## Jahn-Teller coupling projected on the j = 3/2 quartet

**Lecturer:** One electron in a $t_{2g}$ shell, linearly coupled to an $e$ vibration, can gain an energy $E_{JT}$ by distorting its octahedron. If spin-orbit coupling is dominant, the gain falls to $E_{JT}/4$ and the three separate minima merge into a circular trough. For five electrons the linear coupling vanishes. The premises are these.

1. The octahedron is regular before it distorts, and the $t_{2g}$ orbitals are isolated from the $e_g$ orbitals.
2. The electrons are independent: repulsion adds at most a constant that does not depend on the distortion.
3. The coupling to the $e$ coordinates $(Q_\theta,Q_\varepsilon)$ is linear and independent of spin, the elastic energy is $\tfrac{1}{2}K(Q_\theta^2+Q_\varepsilon^2)$ with $K>0$, and other modes are left out.
4. We study potential surfaces, so the nuclear kinetic energy is omitted.

The coordinates transform as $Q_\theta\sim 3z^2-r^2$ and $Q_\varepsilon\sim\sqrt3(x^2-y^2)$.

**Student:** A $t_{2g}$ orbital is a $d$ orbital. Where does an angular momentum of one come from?

**Lecturer:** From the action of $L_z=-i(x\partial_y-y\partial_x)$, in units of $\hbar$. Write $|X\rangle=|yz\rangle$, $|Y\rangle=|zx\rangle$, $|Z\rangle=|xy\rangle$. Differentiation gives

$$L_z|Y\rangle=i|X\rangle,\qquad L_z|X\rangle=-i|Y\rangle,$$

while $L_z|Z\rangle$ is proportional to $x^2-y^2$, which lies outside $t_{2g}$. For $p$ orbitals the same operator gives $l_z|x\rangle=i|y\rangle$, $l_z|y\rangle=-i|x\rangle$ and $l_z|z\rangle=0$. The signs are opposite. Cyclic permutation of the axes extends this to all components, so inside $t_{2g}$ we have $\mathbf L=-\mathbf l$, where $\mathbf l$ is an angular momentum with $l=1$.

The spin-orbit term $\zeta\,\mathbf L\cdot\mathbf s$, with $\zeta>0$, therefore becomes

$$H_{SO}=-\zeta\,\mathbf l\cdot\mathbf s .$$

With $\mathbf j=\mathbf l+\mathbf s$,

$$\mathbf l\cdot\mathbf s=\tfrac12\left[j(j+1)-2-\tfrac34\right]=\begin{cases}\tfrac12,&j=\tfrac32\\ -1,&j=\tfrac12.\end{cases}$$

The quartet lies at $-\zeta/2$ and the doublet at $+\zeta$, so the gap is $3\zeta/2$. A single electron occupies the quartet.

### The coupling before projection

**Student:** You still owe me the vibronic operator. Why should it be built from $l_z^2$?

**Lecturer:** Symmetry fixes it. A half-turn about any cubic axis leaves both $e$ coordinates unchanged, but it reverses the sign of two of the three orbitals. For each pair of different orbitals there is a half-turn that reverses just one of them, so every off-diagonal element vanishes.

For the diagonal elements, a quarter-turn about $z$ maps $|Z\rangle$ to $-|Z\rangle$ and $Q_\varepsilon$ to $-Q_\varepsilon$. The element of $|Z\rangle$ can then contain $Q_\theta$ alone; call it $-VQ_\theta$. We take $V>0$, which fixes the common sign of the two coordinates. A threefold rotation carries $z$ into $x$ or $y$, and $Q_\theta$ into the combination that transforms as $3x^2-r^2$ or $3y^2-r^2$:

$$-\tfrac12Q_\theta\pm\tfrac{\sqrt3}{2}Q_\varepsilon ,$$

with the upper sign for $x$. In the order $X,Y,Z$ the coupling is therefore

$$H_{JT}=V(Q_\theta T_\theta+Q_\varepsilon T_\varepsilon),$$

$$T_\theta=\mathrm{diag}\left(\tfrac12,\tfrac12,-1\right),\qquad T_\varepsilon=\mathrm{diag}\left(-\tfrac{\sqrt3}{2},\tfrac{\sqrt3}{2},0\right).$$

Now $l_z^2$ equals 1 on $|X\rangle$ and $|Y\rangle$ and 0 on $|Z\rangle$, and cyclically for the other axes. Hence

$$T_\theta=\tfrac12(3l_z^2-2),\qquad T_\varepsilon=\tfrac{\sqrt3}{2}(l_x^2-l_y^2).$$

**Student:** And the reference energy, without spin-orbit coupling?

**Lecturer:** Read the diagonal entries as three vectors in the $(\theta,\varepsilon)$ plane:

$$\mathbf e_X=\left(\tfrac12,-\tfrac{\sqrt3}{2}\right),\quad \mathbf e_Y=\left(\tfrac12,\tfrac{\sqrt3}{2}\right),\quad \mathbf e_Z=(-1,0).$$

Each has unit length. An electron in orbital $k$ has the energy $\tfrac{1}{2}KQ^2+V\mathbf e_k\cdot\mathbf Q$. Setting the gradient to zero gives $\mathbf Q=-V\mathbf e_k/K$, and insertion gives the depth

$$E_{JT}=\frac{1}{2}\,\frac{V^2}{K}.$$

There are three minima, one for each orbital. With the dimensionless distortion $\mathbf q=K\mathbf Q/V$, the elastic energy becomes $E_{JT}q^2$ and the coupling becomes $2E_{JT}(q_\theta T_\theta+q_\varepsilon T_\varepsilon)$.

### Projection on the quartet

**Student:** The operator $T_\theta$ has the eigenvalue $-1$. Spin-orbit coupling does not change that operator, so why can't the electron still use the $-1$?

**Lecturer:** Because the eigenstate is $|xy\rangle$ with a definite spin, and that state is not contained in the quartet. For dominant spin-orbit coupling, meaning $E_{JT}q\ll\zeta$, first-order degenerate perturbation theory tells us to diagonalise the coupling within the quartet. With states labelled by $m_l$ and spin, and the usual Clebsch-Gordan phases,

$$|\tfrac32,\tfrac32\rangle=|1\uparrow\rangle,\qquad |\tfrac32,\tfrac12\rangle=\sqrt{\tfrac23}|0\uparrow\rangle+\sqrt{\tfrac13}|1\downarrow\rangle,$$

$$|\tfrac32,-\tfrac12\rangle=\sqrt{\tfrac13}|{-1}\uparrow\rangle+\sqrt{\tfrac23}|0\downarrow\rangle,\qquad |\tfrac32,-\tfrac32\rangle=|{-1}\downarrow\rangle .$$

The operator $T_\theta$ equals $\tfrac12$ for $m_l=\pm1$ and $-1$ for $m_l=0$. It is diagonal in these four states:

$$\langle T_\theta\rangle_{\pm3/2}=\tfrac12,\qquad \langle T_\theta\rangle_{\pm1/2}=\tfrac23(-1)+\tfrac13\cdot\tfrac12=-\tfrac12 .$$

The eigenvalues $\pm\tfrac12$ belong to the projected operator; the unprojected one keeps $\tfrac12,\tfrac12,-1$.

**Student:** That is one component. If the other had a different strength, there would be no circular trough.

**Lecturer:** So we calculate it. From $l_\pm=l_x\pm il_y$,

$$T_\varepsilon=\tfrac{\sqrt3}{4}(l_+^2+l_-^2).$$

Since $l_+^2|{-1}\rangle=2|1\rangle$, its nonzero elements are $\langle1|T_\varepsilon|{-1}\rangle=\langle-1|T_\varepsilon|1\rangle=\tfrac{\sqrt3}{2}$, with the spin unchanged. In the quartet this gives

$$\langle\tfrac32,\tfrac32|T_\varepsilon|\tfrac32,-\tfrac12\rangle=\tfrac{\sqrt3}{2}\sqrt{\tfrac13}=\tfrac12,$$

$$\langle\tfrac32,\tfrac12|T_\varepsilon|\tfrac32,-\tfrac32\rangle=\sqrt{\tfrac13}\,\tfrac{\sqrt3}{2}=\tfrac12 .$$

Apart from their Hermitian conjugates, all other elements vanish. Order the states by $m_j$ as $(\tfrac32,-\tfrac12)$ and $(-\tfrac32,\tfrac12)$. Both pairs then have the same matrices,

$$T_\theta\to\tfrac12\tau_z,\qquad T_\varepsilon\to\tfrac12\tau_x,$$

where $\tau_z$ and $\tau_x$ are Pauli matrices within a pair. The quartet consists of two identical copies of the linear $E\times e$ problem, and time reversal exchanges the copies. This is the Kramers doubling.

**Student:** The coupling has been halved, so I would expect half the energy gain.

**Lecturer:** The gain is quadratic in the coupling. Measured from the quartet level $-\zeta/2$, the Hamiltonian of each copy is

$$H=E_{JT}q^2+E_{JT}(q_\theta\tau_z+q_\varepsilon\tau_x).$$

The square of the bracket is $q_\theta^2+q_\varepsilon^2=q^2$, because $\tau_z$ and $\tau_x$ anticommute and each squares to one. Its eigenvalues are $\pm q$, so

$$W_\pm(q)=E_{JT}(q^2\pm q).$$

The lower surface has its minimum where $2q-1=0$:

$$q=\tfrac12,\qquad W_-=-\tfrac14E_{JT}.$$

The direction of $\mathbf q$ has dropped out, so the minimum is a circle. The two surfaces meet in a cone at $q=0$, and each is doubly degenerate.

**Student:** Before the projection there were three separate minima. How can discarding states create a continuous symmetry?

**Lecturer:** The original $T_\theta$ and $T_\varepsilon$ commute. They share the eigenstates $X,Y,Z$, and these select three directions. The projected operators anticommute, and a rotation of $\mathbf q$ can be undone by a rotation of the two states within each pair. The circle follows from linear coupling and first-order projection.

**Student:** I could still put the electron in $|xy\rangle$ and collect the full $E_{JT}$.

**Lecturer:** Then you pay in spin-orbit energy. In $|xy\rangle$ with a definite spin, $\langle\mathbf l\cdot\mathbf s\rangle=0$, so the best energy of that trial state is $-E_{JT}$. The trough state has the expectation value $-\zeta/2-E_{JT}/4$. The trough state is lower when

$$\frac{\zeta}{2}+\frac{E_{JT}}4>E_{JT},\qquad\text{that is,}\qquad \zeta>\tfrac32E_{JT}.$$

### Five electrons

**Student:** For $d^5$ I would quote Kramers' theorem: a doublet cannot be split, so there is no coupling.

**Lecturer:** That excludes a splitting, but a common shift linear in $\mathbf q$ would also exert a force. We need the elements themselves. The doublet states are

$$|\tfrac12,\tfrac12\rangle=\sqrt{\tfrac23}|1\downarrow\rangle-\sqrt{\tfrac13}|0\uparrow\rangle,$$

$$|\tfrac12,-\tfrac12\rangle=\sqrt{\tfrac13}|0\downarrow\rangle-\sqrt{\tfrac23}|{-1}\uparrow\rangle .$$

For both, $\langle T_\theta\rangle=\tfrac23\cdot\tfrac12-\tfrac13=0$, and the off-diagonal element of $T_\theta$ vanishes because $T_\theta$ conserves both $m_l$ and spin, and the two states share no component with the same $m_l$ and spin. The operator $T_\varepsilon$ connects $m_l=1$ with $m_l=-1$ at equal spin, and the doublet offers no such pair. Both projected operators are zero.

**Student:** There are also four electrons in the quartet. They do couple.

**Lecturer:** Their linear shifts add up to the trace of the projected coupling, and $\tau_z$ and $\tau_x$ are traceless. The filled quartet contributes no linear term, and neither does the fifth electron in the doublet. The linear coupling of the $d^5$ ground doublet is zero.

**Student:** To first order. A finite $\zeta$ lets the distortion mix doublet and quartet.

**Lecturer:** It does, and the first effect is quadratic. Let $\mathbf n$ be a unit vector and $T_n=n_\theta T_\theta+n_\varepsilon T_\varepsilon$. Because $T_n$ has no elements within the doublet, it sends a doublet state entirely into the quartet. The squared norm of the result is $\langle T_n^2\rangle$. Each doublet state has weight $\tfrac13$ in each orbital, so

$$\langle T_n^2\rangle=\tfrac13\sum_k(\mathbf e_k\cdot\mathbf n)^2=\tfrac13\cdot\tfrac32=\tfrac12 .$$

The sum is $\tfrac32$ because the three unit vectors are spaced by a third of a full turn. The perturbation is $2E_{JT}qT_n$ and the gap is $3\zeta/2$. Second-order perturbation theory raises the doublet to

$$\epsilon_{\max}=\zeta+\frac{(2E_{JT}q)^2\cdot\frac12}{\frac32\zeta}+O(q^3)=\zeta+\frac{4E_{JT}^2q^2}{3\zeta}+O(q^3).$$

Time reversal keeps it a doublet.

**Student:** Raising a level should cost energy, so the octahedron gets stiffer?

**Lecturer:** Count all five electrons. The six one-electron levels sum to zero, since $H_{SO}$ and $H_{JT}$ are traceless. Five electrons leave one of the two highest states empty, so their energy is $0-\epsilon_{\max}$. Adding the elastic part,

$$W_5(q)=-\zeta+E_{JT}\left(1-\frac{4E_{JT}}{3\zeta}\right)q^2+O(q^3).$$

The octahedron gets softer. It has no linear force, and it is stable against small $e$ distortions when $\zeta>\tfrac43E_{JT}$.

### A model of the iridium site in Sr₂IrO₄

**Student:** Put numbers on the inactive case.

**Lecturer:** With formal charges Sr²⁺ and O²⁻, iridium in Sr₂IrO₄ is Ir⁴⁺. Nine valence electrons less four leave $d^5$. Our model places all five in the $t_{2g}$ shell of a regular, isolated octahedron. We use an assumed $\zeta$ of 0.4 eV and an assumed $E_{JT}$ of 50 meV. The results belong to this model.

The gap $3\zeta/2$ is 600 meV. The stiffness is multiplied by $1-4E_{JT}/3\zeta$, which is 0.833. Now distort the octahedron along $q_\theta$ by plus and minus 0.1. The quadratic formula predicts an energy change of 0.4167 meV for both signs. Diagonalising the full six-state matrix $H_{SO}+H_{JT}$ and adding the elastic energy gives

- 0.4174 meV for the positive distortion,
- 0.4160 meV for the negative distortion.

**Student:** Both are positive, so neither direction is favoured by a linear force. What would the same ion do without spin-orbit coupling?

**Lecturer:** Set $\zeta=0$ and keep everything else. The highest level is then $E_{JT}q$ for a positive distortion of size $q$ and $2E_{JT}q$ for a negative one. The energy changes become −4.50 meV and −9.50 meV. Both are negative and begin with a term linear in $q$. In this model, spin-orbit coupling turns a distortion that lowers the energy into one that raises it.

How does the energy of the $d^5$ ion change when the distortion along $q_\theta$ grows larger, with and without spin-orbit coupling? The plot shows the energy change from the full six-state matrix, elastic energy included, for $E_{JT}$ = 50 meV and $q_\varepsilon=0$, once with $\zeta$ = 0.4 eV and once with $\zeta=0$. With spin-orbit coupling the regular octahedron sits at the bottom of a single well; without it the energy has a kink at $q_\theta=0$, falls at first in both directions, and is lowest at $q_\theta=-1$.

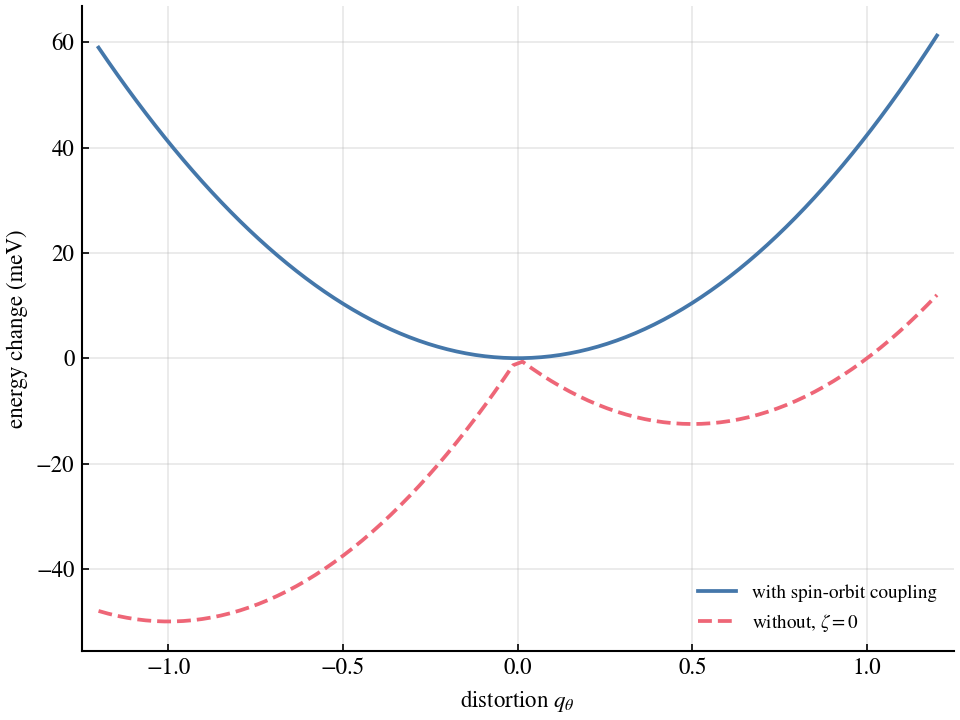

